# Finger-flame acceleration from the closed end of a duct

## Result

A smooth round tube of radius $R$ is closed at $z=0$ and open at the far end. It holds premixed nitrogen-diluted hydrogen-air, ignited at $t=0$ at the point where the axis meets the closed end.

Conventions:

- $s=\rho_u/\rho_b>1$ is the ratio of unburnt to burnt density.
- $S_L$ is the normal speed of the front relative to the unburnt gas.
- $R_f(t)$ is the radius of the flame skirt at the closed end, and $z_f(t)$ is the tip position on the axis.
- Gas velocities $u_r,u_z$ are taken in the tube frame.
- $\tau=S_Lt/R$ and $b=\sqrt{s(s-1)}$.

Until the skirt reaches the side wall,

$$
z_f=\frac{sR}{2b}\sinh\frac{2bS_Lt}{R},\qquad
R_f=\frac{sR}{b}\tanh\frac{bS_Lt}{R}.
$$

Wall contact occurs at

$$
t_w=\frac{R}{2bS_L}\ln\frac{s+b}{s-b}.
$$

## Premises common to both routes

1. The front is thin and axisymmetric. $S_L$, $\rho_u$ and $\rho_b$ are constant.
2. The walls are impermeable, and gas slips along them without friction.
3. Near the closed end the skirt is parallel to the axis, and the axial gas velocity there is $u_z=A(t)z$ at every radius.
4. On the axis, the burnt gas keeps this same law $u_z=A(t)z$ up to the tip.
5. The tip is locally perpendicular to the axis.

Premise 4 is a closure: it carries the strain rate found at the base to the tip.

## Route 1: velocity field and jump conditions

**Radial velocities.** At constant density, continuity reads

$$
\frac1r\frac{\partial(ru_r)}{\partial r}+A=0 .
$$

In the unburnt gas, $u_r=0$ at $r=R$. In the burnt gas, $u_r$ is finite on the axis. Hence

$$
u_r^{u}=\frac{A(R^2-r^2)}{2r},\qquad u_r^{b}=-\frac{Ar}{2}.
$$

**Strain rate.** The definition of $S_L$ and mass conservation through the skirt give

$$
\dot R_f-u_r^u=S_L,\qquad \dot R_f-u_r^b=sS_L .
$$

Subtract the first from the second and evaluate at $r=R_f$:

$$
(s-1)S_L=u_r^u-u_r^b=\frac{AR^2}{2R_f}
\quad\Rightarrow\quad
A=\frac{2(s-1)S_LR_f}{R^2}.
$$

**Skirt.** Insert $A$ into $\dot R_f=S_L+u_r^u(R_f)$:

$$
\dot R_f=S_L+(s-1)S_L\left(1-\frac{R_f^2}{R^2}\right).
$$

With $a=R_f/R$ this becomes

$$
\frac{da}{d\tau}=s-(s-1)a^2,\qquad a(0)=0 .
$$

Separation of variables gives

$$
\tau=\int_0^a\frac{da'}{s-(s-1)a'^2}
=\frac1b\,\operatorname{artanh}\frac{ba}{s},
\qquad a=\frac sb\tanh b\tau .
$$

Since $s/b=\sqrt{s/(s-1)}>1$, the skirt reaches $a=1$ in finite time. There $\tanh b\tau_w=b/s$, so

$$
\tau_w=\frac1b\operatorname{artanh}\frac bs=\frac1{2b}\ln\frac{s+b}{s-b}.
$$

**Tip.** Mass conservation through the tip gives its speed relative to the burnt gas as $sS_L$. The burnt gas just behind it moves at $Az_f$. With $\zeta=z_f/R$,

$$
\frac{d\zeta}{d\tau}=s+2(s-1)a\zeta=s+2b\tanh(b\tau)\,\zeta,\qquad \zeta(0)=0,
$$

where $(s-1)s/b=b$ was used. Divide by $\cosh^2b\tau$ and collect terms:

$$
\frac{d}{d\tau}\left(\frac{\zeta}{\cosh^2b\tau}\right)=\frac{s}{\cosh^2b\tau}.
$$

Integration from zero gives

$$
\zeta=\frac sb\tanh b\tau\,\cosh^2b\tau=\frac{s}{2b}\sinh2b\tau .
$$

This is the stated tip law.

## Route 2: mass balance of a moving slab

No radial velocity is needed here. Follow a slab of gas that rests on the closed end and has initial height $h_0$. Its upper face moves with the gas. Because $u_z$ is the same at every radius, that face stays flat and no gas crosses it. The slab is a closed system of mass $\rho_u\pi R^2h_0$. Take $h_0\to0$, so that the skirt spans the slab from the start.

**Stretch.** Let $\beta$ be the burnt mass fraction and $\lambda h_0$ the present height. Adding the unburnt and burnt volumes gives

$$
\lambda=(1-\beta)+s\beta=1+(s-1)\beta .
$$

The burnt volume is a cylinder of radius $R_f$:

$$
\pi R_f^2\lambda h_0=s\beta\,\pi R^2h_0
\quad\Rightarrow\quad
\frac{R_f}{R}=\sqrt{\frac{s\beta}{\lambda}} .
$$

**Burning rate.** The flame area in the slab is $2\pi R_f\lambda h_0$. Therefore

$$
\rho_u\pi R^2h_0\frac{d\beta}{dt}=\rho_uS_L\,2\pi R_f\lambda h_0
\quad\Rightarrow\quad
\frac{d\beta}{d\tau}=2\sqrt{s\beta\lambda}.
$$

The equation also admits $\beta=0$ for all time, which is the unignited slab. Ignition at $t=0$ selects the solution that leaves zero at once:

$$
\tau=\int_0^\beta\frac{d\beta'}{2\sqrt{s\beta'[1+(s-1)\beta']}} .
$$

Substitute $(s-1)\beta'=\sinh^2\varphi$. The integrand becomes $d\varphi/b$, so

$$
\beta=\frac{\sinh^2b\tau}{s-1},\qquad \lambda=\cosh^2b\tau .
$$

The cylinder relation then returns $R_f/R=(s/b)\tanh b\tau$.

**Wall contact.** The skirt meets the wall when the slab is fully burnt, $\beta=1$. Then $\sinh^2b\tau_w=s-1$ and $\cosh^2b\tau_w=s$. Their ratio gives $\tanh b\tau_w=\sqrt{(s-1)/s}=b/s$, and hence the stated $t_w$.

**Tip as a sum over births.** During $dt'$ the tip adds a length $sS_L\,dt'$ of burnt gas to the axis. By premise 4, axial lengths on the axis stretch in the same ratio as the slab. By time $t$ this piece has length $sS_L\,dt'\,\lambda(t)/\lambda(t')$. The pieces fill the axis from the closed end to the tip:

$$
z_f=\int_0^t sS_L\frac{\lambda(t)}{\lambda(t')}\,dt'
=sR\cosh^2b\tau\int_0^\tau\frac{d\tau'}{\cosh^2b\tau'}
=\frac{sR}{2b}\sinh2b\tau .
$$

## Speed and position at wall contact

Differentiation of the tip law gives

$$
\dot z_f=sS_L\cosh2b\tau .
$$

At contact, $\cosh^2b\tau_w=s$ and $\sinh^2b\tau_w=s-1$. Thus $\sinh2b\tau_w=2b$ and $\cosh2b\tau_w=2s-1$, which give

$$
z_f(t_w)=sR,\qquad \dot z_f(t_w)=s(2s-1)S_L .
$$

The tip speed has grown by the factor $2s-1$ since ignition.

**Model case.** Take a test tube with $R=$ 20 mm, longer than $sR$. For the diluted mixture assume $s=$ 5 and $S_L=$ 0.8 m/s. The results belong to this model mixture.

| $t/t_w$ | $t$ (ms) | $R_f$ (mm) | $z_f$ (mm) | $\dot z_f$ (m/s) |
|---|---|---|---|---|
| 1/4 | 2.02 | 7.74 | 8.79 | 5.09 |
| 1/2 | 4.04 | 13.8 | 22.4 | 8.94 |
| 3/4 | 6.05 | 17.8 | 48.1 | 17.7 |
| 1 | 8.07 | 20 | 100 | 36 |

A tip that kept its initial speed $sS_L$ would be at 32.3 mm at $t_w$, short of the finger tip.

The plot below follows the tip position and the skirt radius from ignition to wall contact, with $R=$ 20 mm, $s=$ 5 and $S_L=$ 0.8 m/s held fixed. The tip pulls ever further ahead of the constant-speed line, while the skirt slows as it approaches the wall.

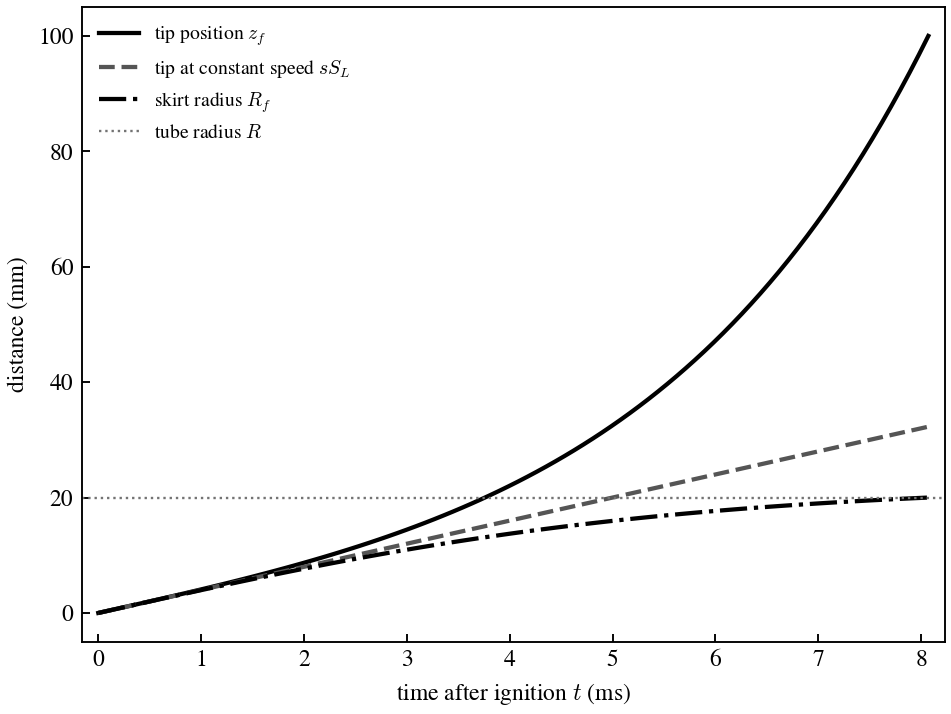

In this model, a protective action that must finish before wall contact has to be complete within $t_w$ of ignition, including any detection delay. If dilution is modelled by halving $S_L$ at fixed $s$ and $R$, $t_w$ doubles and the tip speed at contact halves. The contact position $sR$ stays the same.

## What each route assumes

**Route 1** uses premises 1–5, local continuity on both sides of the skirt, a finite velocity on the axis, and the two normal-velocity conditions at the front. The tip follows from a differential equation.

**Route 2** uses premises 1–5, the closed mass of a slab with a flat moving face, and the cylindrical burnt volume inside it. The tip follows from the stretched lengths of burnt gas. Neither the radial velocity nor a local jump condition at the skirt enters.

**Shared limit.** Both routes are kinematic: neither imposes the momentum equation. For $u_z=Az$ without friction or gravity, the axial Euler equation would require

$$
\frac{\partial p}{\partial z}=-\rho\,(\dot A+A^2)\,z .
$$

Here $A=(2bS_L/R)\tanh b\tau$, so $\dot A+A^2>0$. The required gradients on the two sides of the skirt differ by the factor $s$. The normal momentum balance across the skirt, however, gives a pressure jump $(s-1)\rho_uS_L^2$ that does not depend on $z$, and so demands equal gradients. The common profile $u_z=Az$ is therefore a closure and not a solution of the Euler equations. Agreement of the two routes confirms the algebra from the shared premises; it does not test those premises.